## Maximum substrate speed for saturation under a precursor zone

In spatial atomic layer deposition a substrate moves at constant speed $U$ under a head that holds the precursor and the co-reactant in separate zones. We take $x$ along the motion and let the precursor zone occupy $0\le x\le L$. Conditions are steady in the frame of the head and uniform across the width of the substrate. Gas and surface share the temperature $T$, a precursor molecule has mass $m$, and $k_B$ is Boltzmann's constant. The symbol $p$ denotes the partial pressure of the precursor at the surface, and fluxes count molecules per unit area and time.

### Problem 1. The impingement flux

The precursor is an ideal gas diluted in a carrier. The molecules that arrive at the surface have a Maxwell distribution with temperature $T$ and number density $n=p/k_BT$, which may drift parallel to the surface. Find the flux $F$ of arriving molecules.

**Solution.** Let $v$ be the velocity component directed toward the surface. The Maxwell distribution is a product of three normalised factors, one for each component. A parallel drift shifts the two tangential factors, which still integrate to one. What remains is

$$
f(v)=\sqrt{\frac{m}{2\pi k_BT}}\;\exp\!\left(-\frac{mv^2}{2k_BT}\right).
$$

In an infinitesimal time $dt$, a molecule with $v>0$ reaches the surface if it lies within the distance $v\,dt$. The interval $dv$ therefore contributes $n\,v f(v)\,dv$ to the flux. Since $\int_0^\infty v\,e^{-mv^2/2k_BT}\,dv=k_BT/m$,

$$
F=n\int_0^\infty v f(v)\,dv=n\,v_F=\frac{p}{\sqrt{2\pi m k_BT}},
\qquad v_F\equiv\sqrt{\frac{k_BT}{2\pi m}} . \tag{1}
$$

At given $p$ and $T$, the flux is independent of the substrate speed and of the carrier pressure.

### Problem 2. The coverage behind the zone

Let $N_s$ be the number of molecules per unit area that the surface takes up at saturation, and let the coverage $\theta$ be the fraction of $N_s$ already taken up. In irreversible Langmuir uptake an arriving molecule binds with probability $s_0(1-\theta)$, where the initial sticking probability $s_0$ is a constant. Bound molecules neither desorb nor migrate. The surface enters the zone with $\theta=0$. Find the exit coverage $\theta_L$, first for a pressure profile $p(x)$ and then for uniform pressure.

**Solution.** A surface element gains molecules at the rate

$$
J=s_0F\,(1-\theta)
$$

per unit area, so that $N_s\,d\theta/dt=J$ for that element. If it enters at $t=0$, its position is $x=Ut$. In the frame of the head the balance becomes

$$
UN_s\frac{d\theta}{dx}=J=s_0F(x)\,(1-\theta). \tag{2}
$$

Separating the variables and integrating from the entrance to the exit gives

$$
\ln\frac{1}{1-\theta_L}=\frac{s_0}{UN_s}\int_0^L F(x)\,dx . \tag{3}
$$

For uniform pressure the integral is $FL$, and

$$
\theta_L=1-\exp\!\left(-\frac{s_0FL}{UN_s}\right)=1-\exp\!\left(-\frac{L}{U\tau}\right),
\qquad \tau\equiv\frac{N_s}{s_0F}. \tag{4}
$$

The exponent is the residence time $L/U$ divided by the uptake time $\tau$. Stopping the integration at a point inside the zone gives $1-\theta(x)=e^{-x/U\tau}$, so the vacant fraction decays over the length $U\tau$.

Because $F$ is proportional to $p$ at fixed temperature, Eq. (3) assigns the same exit coverage to all pressure profiles with the same mean. Equation (4) therefore also holds for a nonuniform zone if $F$ is evaluated at the mean surface pressure $\bar p=L^{-1}\int_0^L p\,dx$.

### Problem 3. The speed limit

A process requires $\theta_L\ge q$, with a target $0<q<1$. Find the largest speed that meets the requirement at a given surface pressure. Then find the coverage at any other speed, and the least pressure or zone length that meets the target at a prescribed speed.

**Solution.** The function $\ln[1/(1-\theta)]$ increases with $\theta$. By Eq. (4), the requirement is therefore equivalent to

$$
\frac{s_0FL}{UN_s}\ge\Lambda_q,\qquad \Lambda_q\equiv\ln\frac{1}{1-q}.
$$

The surface must spend at least $\Lambda_q$ uptake times in the zone. Solving for $U$ and inserting Eq. (1), we obtain

$$
\boxed{\,U\le U_{\max}=\frac{s_0FL}{N_s\ln[1/(1-q)]}
=\frac{s_0\,p\,L}{N_s\sqrt{2\pi mk_BT}\;\ln[1/(1-q)]}\,} \tag{5}
$$

This result holds under the premises used so far: Maxwellian arrival at a single temperature, irreversible uptake proportional to $1-\theta$, constant $s_0$ and $N_s$, and an empty surface at the entrance.

As $q\to1$, $\Lambda_q$ diverges and $U_{\max}\to0$, so a nonzero speed limit requires a target below full coverage. Squaring the permitted vacant fraction $1-q$ doubles $\Lambda_q$ and halves the limit.

Equation (5) turns the exponent of Eq. (4) into $\Lambda_qU_{\max}/U$. The vacant fraction at any speed is then

$$
1-\theta_L=(1-q)^{U_{\max}/U}. \tag{6}
$$

At twice the speed limit, for example, it is $\sqrt{1-q}$.

At a prescribed speed, Eq. (5) is a condition on the exposure, the product of pressure and residence time:

$$
\frac{pL}{U}\ge\frac{N_s\Lambda_q\sqrt{2\pi mk_BT}}{s_0}. \tag{7}
$$

If $U_{\max}$ has been evaluated for some $p$ and $L$, the least pressure at that length is $p_{\min}=pU/U_{\max}$, and the least length at that pressure is $L_{\min}=LU/U_{\max}$.

### Problem 4. Saturation density, growth and consumption

Each precursor molecule carries one metal atom, which stays in the film. The co-reactant converts all bound molecules to oxide and restores the surface to $\theta=0$. The film contains $n_M$ metal atoms per unit volume and gains the thickness $g_{\rm sat}$ in a saturated cycle. Find $N_s$, the growth per cycle $g$ at speed $U$, and the number $Q$ of molecules consumed per unit time and unit substrate width in a uniform zone.

**Solution.** A layer of thickness $g$ contains $n_Mg$ metal atoms per unit area. These were delivered by $N_s\theta_L$ molecules, so $n_Mg=N_s\theta_L$. Setting $\theta_L=1$ identifies $N_s$, and hence

$$
N_s=n_M\,g_{\rm sat},\qquad g=g_{\rm sat}\,\theta_L . \tag{8}
$$

The target $\theta_L\ge q$ is thus the same as the demand that the growth per cycle reach the fraction $q$ of its saturated value.

The consumption is the uptake rate integrated over the zone. With the profile found in Problem 2,

$$
Q=\int_0^L s_0F\,e^{-x/U\tau}\,dx=s_0F\,U\tau\left(1-e^{-L/U\tau}\right)=UN_s\theta_L . \tag{9}
$$

The last form is the rate at which the moving substrate carries bound molecules out of the zone, as conservation of molecules requires. To meet the target, the feed must therefore supply at least $qUN_s$ molecules per unit time and width. At $U=U_{\max}$, the fraction of all impacts that end in binding is $Q/FL=s_0q/\Lambda_q$.

### Problem 5. Supply through a layer of carrier gas

Suppose now that the partial pressure is held at $p_0$ in a plane at height $h$ above the substrate, and that the dilute precursor crosses this gap with a constant diffusion coefficient $D$. Take the transport to be quasi-steady diffusion normal to the surface, with no transport along $x$ in the gas and no accumulation in the gap. Find the speed limit in terms of $p_0$.

**Solution.** Put $n_0=p_0/k_BT$ and $F_0=n_0v_F$. Under the stated premises the density varies linearly across the gap at each $x$. By Fick's law and Eq. (1), equality of the diffusive flux and the uptake rate reads

$$
J=\frac{D\,(n_0-n)}{h}=s_0(1-\theta)\,v_F\,n .
$$

We solve for the density $n$ at the surface and introduce the Damköhler number $\mathrm{Da}=s_0v_Fh/D$:

$$
n=\frac{n_0}{1+\mathrm{Da}\,(1-\theta)},\qquad
J=\frac{s_0F_0\,(1-\theta)}{1+\mathrm{Da}\,(1-\theta)} . \tag{10}
$$

The surface pressure is lowest at the entrance, where it equals $p_0/(1+\mathrm{Da})$, and it rises toward $p_0$ as the surface fills. With this $J$, the balance $UN_s\,d\theta/dx=J$ separates into

$$
\left(\frac{1}{1-\theta}+\mathrm{Da}\right)d\theta=\frac{s_0F_0}{UN_s}\,dx ,
$$

and integration over the zone gives

$$
\ln\frac{1}{1-\theta_L}+\mathrm{Da}\;\theta_L=\frac{s_0F_0L}{UN_s}. \tag{11}
$$

The left side increases with $\theta_L$, so the target is met for

$$
U\le U_{\rm gap}=\frac{s_0F_0L}{N_s\left(\Lambda_q+q\,\mathrm{Da}\right)} . \tag{12}
$$

For $\mathrm{Da}\to0$ this becomes Eq. (5) with $p=p_0$. For any $\mathrm{Da}$, comparison with Eq. (3) shows that Eq. (12) is Eq. (5) evaluated at the mean surface pressure that prevails at the limiting speed,

$$
\bar p=p_0\,\frac{\Lambda_q}{\Lambda_q+q\,\mathrm{Da}} . \tag{13}
$$

Solving the inequality (12) for $h$ gives the widest gap that meets the target at a prescribed speed:

$$
h_{\max}=\frac{D}{q\,s_0v_F}\left(\frac{s_0F_0L}{UN_s}-\Lambda_q\right). \tag{14}
$$

It is positive when $U$ lies below the limit (5) evaluated at $p_0$.

### Problem 6. Tin oxide on moving glass

Glass moves at $U$ = 0.1 m/s under a zone of length $L$ = 20 mm that supplies tetrakis(dimethylamido)tin, $\mathrm{Sn[N(CH_3)_2]_4}$, for the growth of $\mathrm{SnO_2}$. The temperature is 420 K and the target is $q$ = 0.99. The atomic masses are 118.71 amu for Sn, 14.007 amu for N, 12.011 amu for C and 1.008 amu for H.

Model a cycle in which the oxide already covers the glass, with the assumed parameters $s_0$ = 0.001 and $g_{\rm sat}$ = 0.1 nm. Assume also that the film has the tin density of rutile $\mathrm{SnO_2}$. Its tetragonal cell holds two formula units and has the compiled room-temperature lattice constants $a$ = 4.73735 Å and $c$ = 3.1864 Å (Hiroi 2015). All results below belong to this model.

(a) For a uniform surface pressure $p$ = 10 Pa, find the speed limit, the exit coverage, the growth per cycle and the consumption.

(b) Let the same pressure be held instead at the height $h$ = 0.2 mm, with an assumed diffusion coefficient $D$ = 0.1 cm²/s. Decide whether the target is met.

(c) Compare both speed limits for the targets 0.9, 0.99 and 0.999.

**Solution.** (a) The molecule has the composition $\mathrm{SnN_4C_8H_{24}}$ and the mass $m$ = 295.0 amu. Equation (1) gives $v_F$ = 43.4 m/s and $F$ = 7.49 × 10²² m⁻² s⁻¹.

The tin density is $n_M=2/(a^2c)$ = 28.0 nm⁻³, so Eq. (8) gives $N_s$ = 2.80 nm⁻². The uptake time is then $\tau$ = 0.0374 s. The target requires $\Lambda_q$ = 4.61 uptake times in the zone, and Eq. (5) yields

$U_{\max}=L/(\tau\Lambda_q)$ = 0.116 m/s.

The glass moves more slowly than this and meets the target. Its residence time of 0.200 s amounts to 5.35 uptake times, so Eq. (4) gives $\theta_L$ = 0.9953. By Eqs. (8) and (9), the film grows by 0.0995 nm per cycle and consumes 2.78 × 10¹⁷ molecules per second and metre of width.

According to Eq. (7), the target remains met if the pressure is lowered as far as 8.60 Pa at the given length, or if the zone is shortened as far as 17.2 mm at the given pressure. Since $U_{\max}$ is proportional to $s_0$, the original zone suffices for any sticking probability of at least $s_0U/U_{\max}$ = 8.60 × 10⁻⁴.

(b) The Damköhler number is $\mathrm{Da}$ = 0.868, and Eq. (10) gives a surface pressure of 5.35 Pa at the entrance. At the limiting speed the mean surface pressure, Eq. (13), is 8.43 Pa, and Eq. (12) gives

$U_{\rm gap}$ = 0.0980 m/s.

This lies below the speed of the glass, so the target is missed. Solving Eq. (11) numerically at the actual speed gives $\theta_L$ = 0.9888.

Because $\mathrm{Da}$ is independent of $p_0$, the limit $U_{\rm gap}$ is proportional to $p_0$, and raising that pressure to $p_0U/U_{\rm gap}$ = 10.2 Pa restores the target. By Eq. (14), so does narrowing the gap to 0.174 mm at the original pressure.

The vacant fraction $1-\theta_L$ at the exit rises steeply with the speed of the glass, and at every speed it is larger when the precursor must cross the gap. The curves show Eqs. (4) and (11) for $L$ = 20 mm and $T$ = 420 K, with 10 Pa held at the surface or at the height 0.2 mm. They cross the permitted value $1-q$ = 0.01 at $U_{\max}$ = 0.116 m/s and $U_{\rm gap}$ = 0.0980 m/s, on either side of the actual speed of 0.1 m/s.

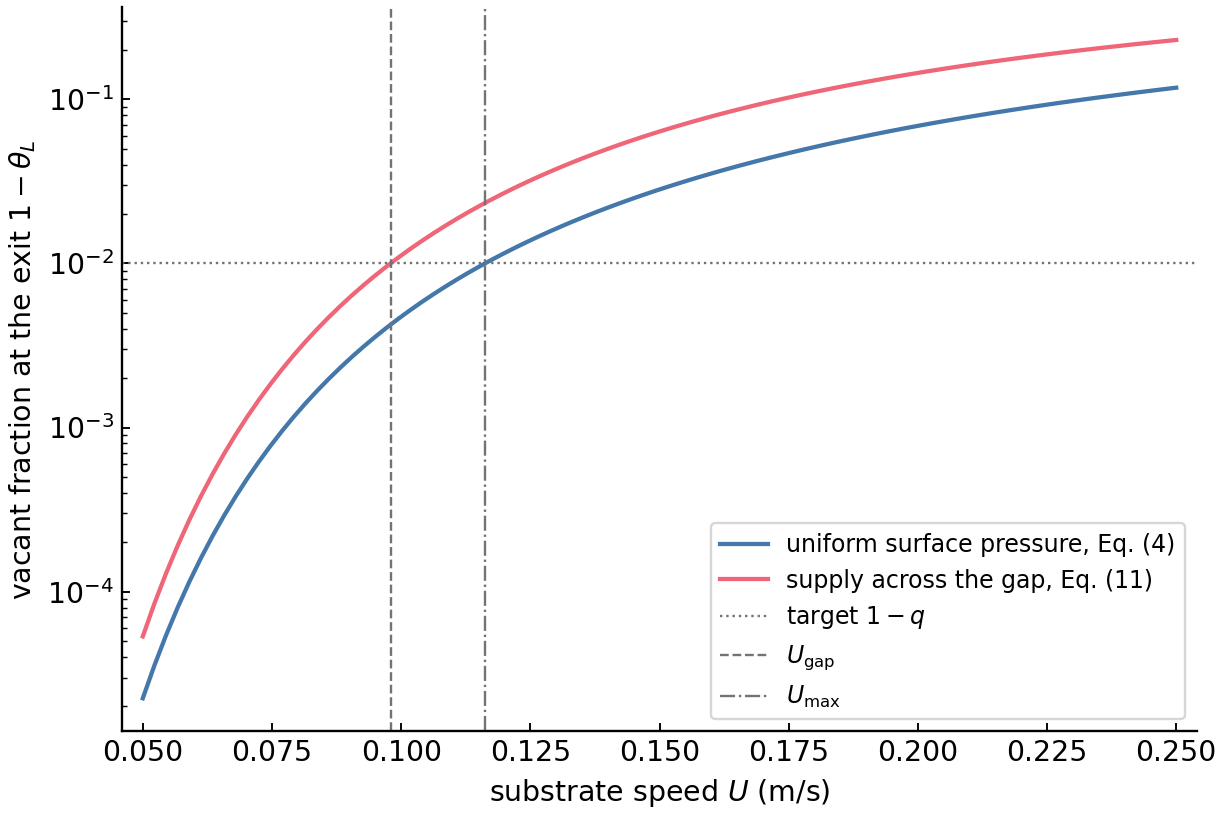

(c) Equations (5) and (12) give the following limits.

| Target $q$ | $\Lambda_q$ | $U_{\max}$ (m/s) | $U_{\rm gap}$ (m/s) |
|---|---|---|---|
| 0.9 | 2.30 | 0.232 | 0.174 |
| 0.99 | 4.61 | 0.116 | 0.0980 |
| 0.999 | 6.91 | 0.0775 | 0.0688 |

At 0.1 m/s the model meets the lowest target in both arrangements and the highest in neither. It reaches the coverage 0.99 when the mean precursor pressure at the surface of the coated glass is at least 8.60 Pa over the 20 mm zone.